Dose sensitivity of lines and the two space populations in dual-tone development

Dual-tone development makes two resist lines per period of a single exposed grating. One developer clears the brightest part of each period, a second developer clears the darkest part, and the resist of intermediate exposure stays. The spaces therefore form two populations, bright and dark. This page derives how the line width and both space widths respond to dose when all features are a quarter of the optical pitch wide.

1. Premises and conventions

(a) The exposure dose received by the resist at position x is

E(x) = D [1 + V cos(2πx/P)],  0 < V < 1.  (1)

P is the pitch of the image and V its contrast. The cosine averages to zero over a period, so D is the mean dose. The origin x = 0 lies at an intensity maximum.

(b) The positive-tone step removes resist where E > E_h. The negative-tone step removes resist where E < E_l, with E_l < E_h. Resist remains where E_l < E < E_h. Each step responds to the local exposure alone, so the order of the two steps does not matter in this model.

(c) The thresholds E_h and E_l and the contrast V stay fixed when the dose changes. The dose is uniform over any one period, though it may differ between distant places on the wafer.

The dose variable is u = ln(D/D₀), where D₀ is the dose at the working point. A derivative with respect to u is a derivative with respect to ln(dose). A positive derivative means that the feature widens as the dose rises.

2. Edges and widths

Between x = 0 and x = P/2 the cosine in (1) falls strictly from 1 to −1. Each threshold lying between the minimum and the maximum of E is therefore crossed once in this half period. Call the crossings x_h and x_l:

E(x_h) = E_h,  E(x_l) = E_l,  0 < x_h < x_l < P/2.

The image is symmetric about x = 0 and about x = P/2. One period thus contains:

• a bright space centred at x = 0, of width S_b = 2x_h;
• a dark space centred at x = P/2, of width S_d = P − 2x_l;
• two lines, each of width L = x_l − x_h.

These widths fill the period:

L + S_b + L + S_d = P.  (2)

Since P is fixed, the dose derivatives of the four features must add up to zero. This gives a check on the result below.

3. The quarter-pitch working point

At D = D₀ the lines and both spaces are to have the width P/4. From S_b = P/4 follows x_h = P/8. From L = P/4 follows x_l = P/8 + P/4 = 3P/8. The dark space then has the width P − 3P/4 = P/4, as required.

In terms of the phase θ = 2πx/P, the edges lie at

θ_h = π/4,  θ_l = 3π/4.

The cosines are 1/√2 and −1/√2, so (1) fixes the thresholds:

E_h = D₀(1 + V/√2),  E_l = D₀(1 − V/√2).  (3)

Both are positive because V < 1. Images of different contrast need different thresholds to reach the same working point. A comparison between contrasts on this page means that the thresholds have been set by (3) for each V.

4. How fast one edge moves

Take an edge at phase θ with a fixed threshold E_t. Its position satisfies

D(1 + V cos θ) = E_t.

Take the logarithm and differentiate with respect to u. The right side is constant and d(ln D)/du = 1, so

1 − [V sin θ/(1 + V cos θ)] dθ/du = 0.

For 0 < θ < π the sine is positive, and the equation can be solved:

dθ/du = (1 + V cos θ)/(V sin θ) = cot θ + 1/(V sin θ).  (4)

Since x = Pθ/(2π), the edge position obeys

dx/du = (P/2π)[cot θ + 1/(V sin θ)].  (5)

The numerator 1 + V cos θ is positive, so both x_h and x_l increase with dose. The edges move away from the intensity maximum, towards the minimum.

At θ_h = π/4 we have cot θ = 1 and 1/sin θ = √2. At θ_l = 3π/4 we have cot θ = −1 and again 1/sin θ = √2. Hence, at the working point,

dx_h/du = (P/2π)(√2/V + 1),
dx_l/du = (P/2π)(√2/V − 1).  (6)

The term √2/V is common to both edges and shifts the line as a whole. The terms +1 and −1 differ between the edges and change its width.

5. The three sensitivities

Differentiate the widths of section 2 and insert (6).

Each line:

dL/du = dx_l/du − dx_h/du
= (P/2π)[(√2/V − 1) − (√2/V + 1)]
= −P/π.  (7)

The bright space:

dS_b/du = 2 dx_h/du = (P/π)(√2/V + 1).  (8)

The dark space:

dS_d/du = −2 dx_l/du = −(P/π)(√2/V − 1).  (9)

Since V < 1, the bracket in (9) is positive. A higher dose narrows the lines, widens the bright spaces and narrows the dark spaces.

The check from (2) gives

2(−P/π) + (P/π)(√2/V + 1) − (P/π)(√2/V − 1) = −2P/π + 2P/π = 0.

The magnitudes can also be ranked. The bright space responds more strongly than the dark space for every V in the stated range. The line responds less than the dark space when √2/V − 1 > 1, that is, when V < 1/√2. For V > 1/√2 the dark space has the smallest response of the three.

The line responds equally at every contrast, whereas both spaces respond less as the contrast rises. The plot shows the magnitudes of (7) to (9) in units of P/π against V, at the quarter-pitch working point with the thresholds set by (3) for each V. The dark-space curve crosses that of the line at V = 1/√2, while the bright-space curve stays above both.

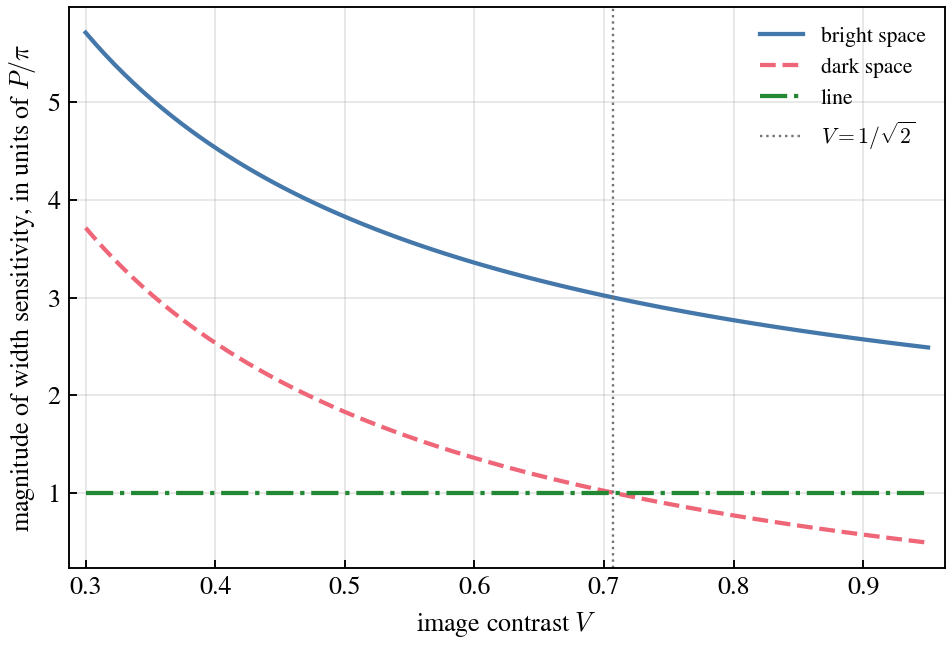

6. Why the contrast cancels for the line

Equation (5) can be read as a ratio: an edge moves per unit u by the local exposure E divided by the magnitude of the local slope |dE/dx|. At the two working-point edges the slopes have equal magnitude,

|dE/dx| = D₀ V (2π/P)(1/√2) = √2 π D₀ V/P.

The exposures at the edges differ by

E_h − E_l = √2 D₀V.

The bright edge therefore outruns the dark edge by

√2 D₀V/(√2 π D₀V/P) = P/π.

A higher contrast steepens the image, but it also moves the two thresholds apart in the same proportion. The line sensitivity is left unchanged.

The same cancellation can be traced for other duty ratios. For edges at general phases θ_h < θ_l, equation (5) gives

dL/du = (P/2π)[cot θ_l − cot θ_h + (1/V)(1/sin θ_l − 1/sin θ_h)].  (10)

The contrast drops out when sin θ_l = sin θ_h. For a line of nonzero width this requires θ_l = π − θ_h: the edges lie symmetrically about the quarter-period point x = P/4. Then cot θ_l = −cot θ_h, and

dL/du = −(P/π) cot θ_h.  (11)

At θ_h = π/4 this returns −P/π. The independence from V thus comes from the symmetric placement of the edges, while the coefficient P/π belongs to the quarter-pitch point.

7. What the two space populations do

Both populations have the width P/4 at u = 0. Away from it they separate. Subtracting (9) from (8) gives

d(S_b − S_d)/du = (P/π)(2√2/V).  (12)

Their average moves much more simply. Half the sum of (8) and (9) is

d[(S_b + S_d)/2]/du = P/π,

which is the opposite of the line derivative, as (2) demands.

The separation also appears in the line positions. The centres of the two lines beside a bright space are x_h + x_l apart. The centres of the two lines beside a dark space are P − (x_h + x_l) apart. From (6),

d(x_h + x_l)/du = (P/π)(√2/V).  (13)

One centre distance grows by this amount per unit u, and the next one shrinks by the same amount. Their difference changes at the rate (12). The line widths stay equal to each other within the period, yet the line spacing alternates. A measurement of line width alone therefore does not reveal the alternation.

Now let u vary over the wafer with mean zero and variance σ². Bright and dark spaces are equally numerous, one of each per period. To first order in u, the pooled set of spaces keeps its mean P/4, because each population has a mean deviation of zero. Its variance is half the sum of the two squared sensitivities times σ²:

σ_S² = ½(P/π)²[(√2/V + 1)² + (√2/V − 1)²]σ²
= (P/π)²(2/V² + 1)σ².  (14)

The line width has, to the same order,

σ_L² = (P/π)²σ².  (15)

The ratio σ_S/σ_L = √(2/V² + 1) falls as the contrast rises. Contrast thus reduces the spread of the spaces and leaves the first-order spread of the lines as it is.

8. Finite dose changes

The derivatives describe the response at u = 0. For a finite u, solve (1) with D = D₀eᵘ and the thresholds (3):

x_h(u) = (P/2π) arccos{[e⁻ᵘ(1 + V/√2) − 1]/V},
x_l(u) = (P/2π) arccos{[e⁻ᵘ(1 − V/√2) − 1]/V}.  (16)

Both edges exist as long as E_h stays below the image maximum and E_l above the image minimum:

ln[(1 + V/√2)/(1 + V)] < u < ln[(1 − V/√2)/(1 − V)].  (17)

The second derivative shows where the contrast re-enters. Differentiating (4) once more gives

d²θ/du² = −(dθ/du)[1/sin²θ + cos θ/(V sin²θ)].

Write s = √2/V. At π/4 the bracket is 2 + s and dθ/du = s + 1. At 3π/4 the bracket is 2 − s and dθ/du = s − 1. Therefore

d²θ_h/du² = −(s + 1)(s + 2),
d²θ_l/du² = (s − 1)(s − 2).

Multiplying by P/(2π) and combining the edges as in section 5 gives

d²L/du² = (P/2π)[(s − 1)(s − 2) + (s + 1)(s + 2)]
= (P/π)(s² + 2)
= (2P/π)(1 + 1/V²),

d²S_b/du² = −(P/π)(s + 1)(s + 2),
d²S_d/du² = −(P/π)(s − 1)(s − 2).

Twice the first plus the other two is zero, in agreement with (2). To second order the changes from the working point are

ΔL ≈ (P/π)[−u + (1 + 1/V²)u²],
ΔS_b ≈ (P/π)[(s + 1)u − ½(s + 1)(s + 2)u²],
ΔS_d ≈ (P/π)[−(s − 1)u − ½(s − 1)(s − 2)u²].  (18)

The line sensitivity is independent of V as a first derivative at the working point. The curvature of L(u) does depend on V, and it is larger for a weaker image.

9. Illustration: a KrF image across a wafer dose gradient

A KrF exposure forms a sinusoidal image of pitch P = 280 nm. The quarter-pitch target is 70 nm for every line and space. The contrast is an assumed model parameter, V = 0.5. Equation (3) then sets the thresholds at E_h = 1.35 D₀ and E_l = 0.646 D₀.

Let X be the position on the wafer along the dose gradient, with X = 0 at the wafer centre. The dose follows

D(X) = D₀ exp(GX),  G = 0.1 per metre.

Hence u = GX. At the two sites X = ±140 mm this gives u = ±0.0140, which lies inside the interval (17).

The sensitivities (7) to (9) are

• line: dL/du = −89.1 nm;
• bright space: dS_b/du = 341 nm;
• dark space: dS_d/du = −163 nm.

Multiplication by u gives the first-order changes at the high-dose site:

• line: -1.25 nm;
• bright space: 4.78 nm;
• dark space: -2.28 nm.

The finite-dose formula (16) gives these widths:

Low-dose site, X = −140 mm
line 71.34 nm; bright space 65.05 nm; dark space 72.27 nm

Wafer centre, X = 0
line, bright space and dark space 70.00 nm each

High-dose site, X = +140 mm
line 68.83 nm; bright space 74.63 nm; dark space 67.70 nm

At both sites the second-order changes (18) agree with the finite changes to within one hundredth of their value.

At the high-dose site the bright space is wider than the dark space by 6.92 nm, while the line has narrowed by 1.17 nm. At the low-dose site the order of the spaces is reversed: the dark space is wider by 7.22 nm.

For sites spread evenly between X = −140 mm and X = +140 mm, u is uniformly distributed and σ = 0.00808. Equations (15) and (14) then give first-order standard deviations of 0.72 nm for the lines and 2.16 nm for the pooled spaces. In this model the same dose gradient spreads the spaces 3 times as much as the lines.